Saturated composition when Ti and Al precursors are dosed together

When a Ti precursor and an Al precursor bind irreversibly to the same sites of a nitride surface, the saturated layer holds them in the ratio of their binding rates per free site:

θ_Ti/θ_Al = k_Ti p_Ti/(k_Al p_Al).

At constant pressures the ratio has this value from the first moment of binding onward. A shortened dose then changes the amount of metal on the surface and leaves the proportion of the two metals unchanged. The derivation below starts from the premises on the surface and the gas, solves the rate equations, and turns the result into a rule for setting the pressures.

1. Premises and notation

P1. The surface carries N_s identical binding sites per unit area. All of them are free at time t = 0. Each site binds one precursor molecule, of either kind, and each bound molecule occupies one site.

P2. Binding is irreversible. During the dose a bound species stays on its site: it does not desorb, move to another site or get replaced by the other precursor.

P3. A free site binds a Ti precursor at the rate k_Ti p_Ti and an Al precursor at the rate k_Al p_Al. The coefficients k_Ti and k_Al depend neither on time nor on how many sites are already occupied.

P4. The partial pressures p_Ti and p_Al are those directly above the surface. They are positive and constant from t = 0 to the end of the dose. Section 6 relaxes the constancy.

P5. The precursors do not react with each other in the gas, and binding to the sites is the one process that adds metal to the surface.

P6. The area considered holds so many sites that the occupied fractions can be treated as continuous quantities, equal to their expected values.

The coverage θ_Ti is the number of sites occupied by the Ti precursor divided by the number of all sites. The coverage θ_Al is defined in the same way. The free fraction is φ. Since every site is free, occupied by Ti or occupied by Al,

φ + θ_Ti + θ_Al = 1.   (1)

Three abbreviations shorten the algebra:

a = k_Ti p_Ti,   b = k_Al p_Al,   λ = a + b.

Each is a rate with the unit 1/s. The coefficients k_Ti and k_Al therefore have the unit 1/(Pa s) when pressures are in Pa.

2. The rate equations

Consider a short interval dt. By P3, a free site binds a Ti precursor in this interval with probability a dt, to first order in dt. The fraction of sites that are free is φ, so the fraction of all sites that become occupied by Ti is aφ dt. By P2, no Ti leaves its site. The same argument holds for Al. Dividing by dt gives

dθ_Ti/dt = aφ,   (2)
dθ_Al/dt = bφ.   (3)

The two equations share the factor φ. This is how the competition enters: a site taken by Ti is lost to Al, and a site taken by Al is lost to Ti. Both rates fall by the same factor as the surface fills.

Differentiating equation (1) gives dφ/dt = −dθ_Ti/dt − dθ_Al/dt. Inserting equations (2) and (3) yields

dφ/dt = −(a + b)φ = −λφ.   (4)

Equation (4) contains the free fraction alone, so it can be solved first.

3. Solving for the coverages

Multiply φ by e^(λt) and differentiate the product:

d/dt [φ e^(λt)] = (dφ/dt) e^(λt) + λφ e^(λt) = −λφ e^(λt) + λφ e^(λt) = 0.

The product is therefore constant. By P1 its value at t = 0 is 1. Hence

φ(t) = e^(−λt).   (5)

Insert this into equation (2) and integrate from 0 to t, with θ_Ti(0) = 0:

θ_Ti(t) = a ∫ e^(−λu) du, taken from u = 0 to u = t,

θ_Ti(t) = (a/λ)(1 − e^(−λt)).   (6)

Equation (3) gives in the same way

θ_Al(t) = (b/λ)(1 − e^(−λt)).   (7)

The sum of (6) and (7) is [(a + b)/λ](1 − e^(−λt)) = 1 − e^(−λt). Together with equation (5) this adds up to 1, as equation (1) demands.

Both coverages approach their final values with the same rate λ, although the two precursors bind at different rates when a ≠ b. The reason is that both curves stop rising when the common supply of free sites runs out. The separate rates a and b set the heights of the curves, and their sum sets the time scale.

It would be wrong to combine the curves of two separate doses. With Ti alone, b = 0 and equation (6) becomes 1 − e^(−at). With Al alone, the coverage is 1 − e^(−bt). Each of these tends to 1, so their sum tends to 2, which would require twice as many sites as the surface has. In the joint dose the Ti coverage grows at the rate a e^(−(a+b)t), which for t > 0 is smaller than the rate a e^(−at) of the separate dose. The difference is due to the sites that Al has taken.

4. The ratio during the dose and at saturation

For every t > 0 the factor 1 − e^(−λt) is positive. Since b > 0, equation (6) can be divided by equation (7). The factor cancels, and so does λ:

θ_Ti(t)/θ_Al(t) = a/b = k_Ti p_Ti/(k_Al p_Al) for every t > 0.   (8)

At t = 0 both coverages are zero and their ratio is undefined. Its limit as t approaches zero from above is a/b.

Saturation is the limit of a long dose. As t → ∞, e^(−λt) → 0, and equations (6) and (7) become

θ_Ti(∞) = a/(a + b),   θ_Al(∞) = b/(a + b).   (9)

Their sum is 1 and their ratio is a/b. This is the stated result. The symbol r will denote this ratio:

r = k_Ti p_Ti/(k_Al p_Al).

A finite dose leaves the fraction e^(−λt) of the sites free. To bring the free fraction down to a chosen value ε, with 0 < ε < 1, set e^(−λt) = ε and take the logarithm:

t_ε = (1/λ) ln(1/ε).   (10)

Two consequences follow for the choice of a dose. First, a dose shorter than t_ε deposits less metal but has the ratio r. A constant ratio at different dose times is therefore no proof of saturation; the total coverage has to be tested for that. Second, multiplying both pressures by the same positive factor f multiplies a, b and λ by f. The ratio r stays the same and t_ε is divided by f.

5. The same result from a single site

The result can also be obtained by following one site. It is still free at time u with probability e^(−λu), because it escapes both precursors, whose combined rate is λ. The probability that it binds Ti between u and u + du is the probability of being free at u times a du:

a e^(−λu) du.

The corresponding probability for Al is b e^(−λu) du. Given that the site is taken in this interval, the probability that Ti takes it is

a e^(−λu) du/[(a + b) e^(−λu) du] = a/(a + b).

The time u has cancelled. Sites filled early and sites filled late are thus shared out in the same proportion, which is why the ratio does not drift during the dose. Integrating the Ti probability over all times from 0 to ∞ gives a/λ, in agreement with equation (9).

The saturated layer therefore records which precursor reached and bound to each site first. It is not an equilibrium composition: by P2 no bound species is released, so there is no exchange through which the layer could adjust to the relative binding energies.

6. Pressures that change during the dose

Now let the pressures vary with time, while all other premises stay in force. The rates become a(t) and b(t), taken to be non-negative and piecewise continuous. Equations (2) and (3) still hold at each instant. Equation (4) now has the solution

φ(t) = e^(−Λ(t)), where Λ(t) = ∫ [a(u) + b(u)] du from u = 0 to u = t.   (11)

Differentiation confirms it: dφ/dt = −(a + b) e^(−Λ) = −(a + b)φ, and Λ(0) = 0 gives φ(0) = 1.

Common pulse shape. Suppose that both pressures rise and fall together, so that a(t) = r b(t) with the same r throughout. Then equations (2) and (3) give

dθ_Ti/dt = r dθ_Al/dt.

Integrating between any two times t₁ and t₂ gives

θ_Ti(t₂) − θ_Ti(t₁) = r [θ_Al(t₂) − θ_Al(t₁)].   (12)

With t₁ = 0 and a surface that starts free, θ_Ti = rθ_Al at every later time. Constant pressures are thus sufficient but not necessary for a constant composition. A constant ratio of the pressures is enough.

The converse also holds. If θ_Ti = rθ_Al at all times, differentiation gives aφ = r bφ wherever the rates are continuous. By equation (11), φ is positive at every finite time, so it can be cancelled, and a = r b follows.

The argument applies separately to each position on a structured surface, with the local pressures inserted. Two positions with the same local pressure ratio receive the same metal ratio, even if their total coverages differ. If the pressure ratio differs between the top and the bottom of a trench but is constant in time at each position, the metal ratio differs by the same factor.

One precursor arrives early. Let the Ti precursor flow alone for a lead time τ at its constant rate a. After that both flow at the constant rates a and b until saturation. At the end of the lead time the free fraction is e^(−aτ), the Ti coverage is 1 − e^(−aτ), and the Al coverage is zero.

The remaining free sites are then shared in the ratio a to b. Al receives the part b/(a + b) of them, so

θ_Al(∞) = e^(−aτ) b/(a + b).   (13)

All other sites hold Ti, so θ_Ti(∞) = 1 − θ_Al(∞). The ratio is

θ_Ti(∞)/θ_Al(∞) = 1/θ_Al(∞) − 1 = (1 + r) e^(aτ) − 1,

where (a + b)/b = 1 + r was used. Separating the value without a lead gives

θ_Ti(∞)/θ_Al(∞) = r + (1 + r)(e^(aτ) − 1).   (14)

For τ = 0 this is r. For τ > 0 the second term is positive, and the layer contains more Ti than the joint dose alone would give. Continuing the dose does not remove this excess, because by P2 the Ti that arrived early stays. The rule for constant pressures therefore requires that both precursors start to bind together.

7. From coverage to film composition and pressure setting

The Ti fraction of the metal bound in a joint dose at constant pressures is

x = θ_Ti/(θ_Ti + θ_Al) = a/(a + b) = r/(1 + r).   (15)

To carry x over to a film, add one premise. P7: the nitrogen reactant step that follows each dose keeps all bound metal atoms in the film, each precursor molecule brings one metal atom, and the step restores a free surface with the same N_s, k_Ti and k_Al. With equal doses, each cycle then adds N_sθ_Ti Ti atoms and N_sθ_Al Al atoms per unit area. After n cycles both numbers are multiplied by n, and x is the Ti fraction of the metal in the film.

Solving equation (15) for r gives r = x/(1 − x). Inserting the definition of r gives the pressure ratio for a wanted composition with 0 < x < 1:

p_Ti/p_Al = (k_Al/k_Ti) · x/(1 − x).   (16)

The composition of the gas is in general not that of the film. Let y = p_Ti/(p_Ti + p_Al) be the Ti precursor fraction of the precursor gas and κ = k_Ti/k_Al. Dividing the numerator and denominator of a/(a + b) by k_Al(p_Ti + p_Al) gives

x = κy/(κy + 1 − y).

Subtracting y and collecting terms gives

x − y = (κ − 1) y(1 − y)/(κy + 1 − y).   (17)

For 0 < y < 1 the denominator and the product y(1 − y) are positive. The film is therefore richer in Ti than the gas when κ > 1, poorer when κ < 1, and equal to it when κ = 1.

The effect of a small pressure error follows from the derivative of equation (15):

dx/d(ln r) = r · d/dr [r/(1 + r)] = r/(1 + r)² = x(1 − x).   (18)

Since x(1 − x) = 1/4 − (x − 1/2)², the sensitivity is greatest at x = 1/2, where it equals 1/4. To first order, a small relative error δ in one of the pressures then shifts x by δ/4 in magnitude.

8. Rate coefficients from the flux to the surface

The coefficients k can be expressed by molecular quantities. Treat the gas as ideal, with a Maxwell velocity distribution at temperature T and no net flow towards the surface. Let m be the mass of a precursor molecule, p its partial pressure and k_B the Boltzmann constant. The number density is p/(k_B T). The number of molecules striking unit area per unit time is the density times the average of the velocity component v towards the surface, taken over v > 0:

Γ = [p/(k_B T)] ∫ v √(m/(2πk_B T)) e^(−mv²/(2k_B T)) dv, from v = 0 to v = ∞.

The integral equals √(k_B T/(2πm)). Hence

Γ = p/√(2πm k_B T).   (19)

Let a striking molecule meet a free site with probability φ, and let it then bind with probability S. A molecule that meets an occupied site returns to the gas. The number of molecules bound per unit area and time is SφΓ. By the definition of coverage it is also N_s dθ/dt. Comparing with dθ/dt = k pφ gives

k = S/[N_s √(2πm k_B T)].   (20)

Write equation (20) for both precursors at the same gas temperature and divide. The factors N_s and √(2πk_B T) cancel:

r = (S_Ti p_Ti)/(S_Al p_Al) · √(m_Al/m_Ti).   (21)

At equal pressures and equal binding probabilities the lighter precursor takes more sites, because its molecules strike the surface more often. The temperature enters r through the binding probabilities alone, while N_s affects the time scale and not the ratio.

9. Numerical illustration: Ti and Al precursors on a nitride surface

The example treats a model nitride surface and two model precursors, so its results are those of the model. The gas temperature is 600 K. The partial pressures are p_Ti = 1 Pa and p_Al = 0.5 Pa. The assumed site density is N_s = 4 per nm². The assumed molecular masses are 190 amu for the Ti precursor and 133 amu for the Al precursor. The assumed binding probabilities on a free site are S_Ti = 0.001 and S_Al = 0.004.

Rates. Equation (20), multiplied by the pressures, gives

a = 1.95 1/s,   b = 4.66 1/s,   λ = 6.61 1/s.

Composition. The ratio is r = a/b = 0.418, and equation (21) gives the same value. By equation (15) the Ti fraction of the metal is x = 0.295. The Ti precursor fraction of the precursor gas is y = 0.667. The film is poorer in Ti than the gas, as equation (17) requires for κ = 0.209, which is below 1.

Course of the dose. Equations (6) and (7) give:

t = 0.05 s: θ_Ti = 0.0831, θ_Al = 0.199, ratio 0.418
t = 0.2 s: θ_Ti = 0.216, θ_Al = 0.517, ratio 0.418
t → ∞: θ_Ti = 0.295, θ_Al = 0.705, ratio 0.418

The coverages grow while the ratio stays the same. By equation (10), the free fraction falls to ε = 0.01 after 0.696 s.

The plot below shows both coverages and the free fraction during the joint dose, with the pressures held at p_Ti = 1 Pa and p_Al = 0.5 Pa and the gas at 600 K. The two coverages level off together as the free sites run out, and at every t > 0 the Al coverage is 2.39 times the Ti coverage.

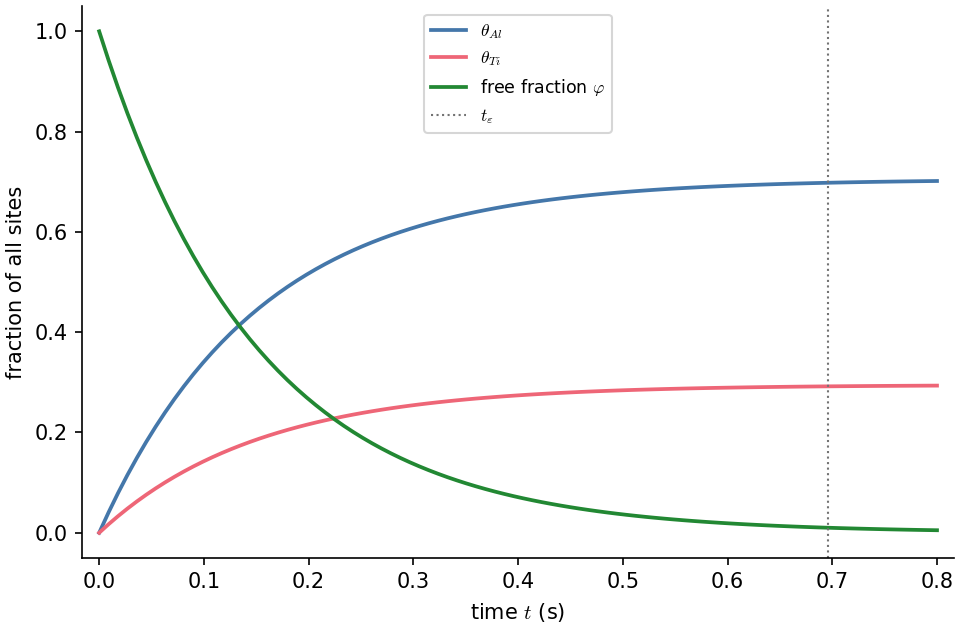

Early Ti. If the Ti precursor flows alone for 0.05 s before the joint dose, equation (14) raises the saturated ratio to 0.564. The Ti fraction becomes 0.360 instead of 0.295.

Pressure setting. For equal numbers of Ti and Al atoms, x = 1/2 and equation (16) requires k_Ti p_Ti = k_Al p_Al. With p_Ti kept at 1 Pa and both precursors starting together, the Al precursor pressure must be lowered from 0.5 Pa to 0.209 Pa.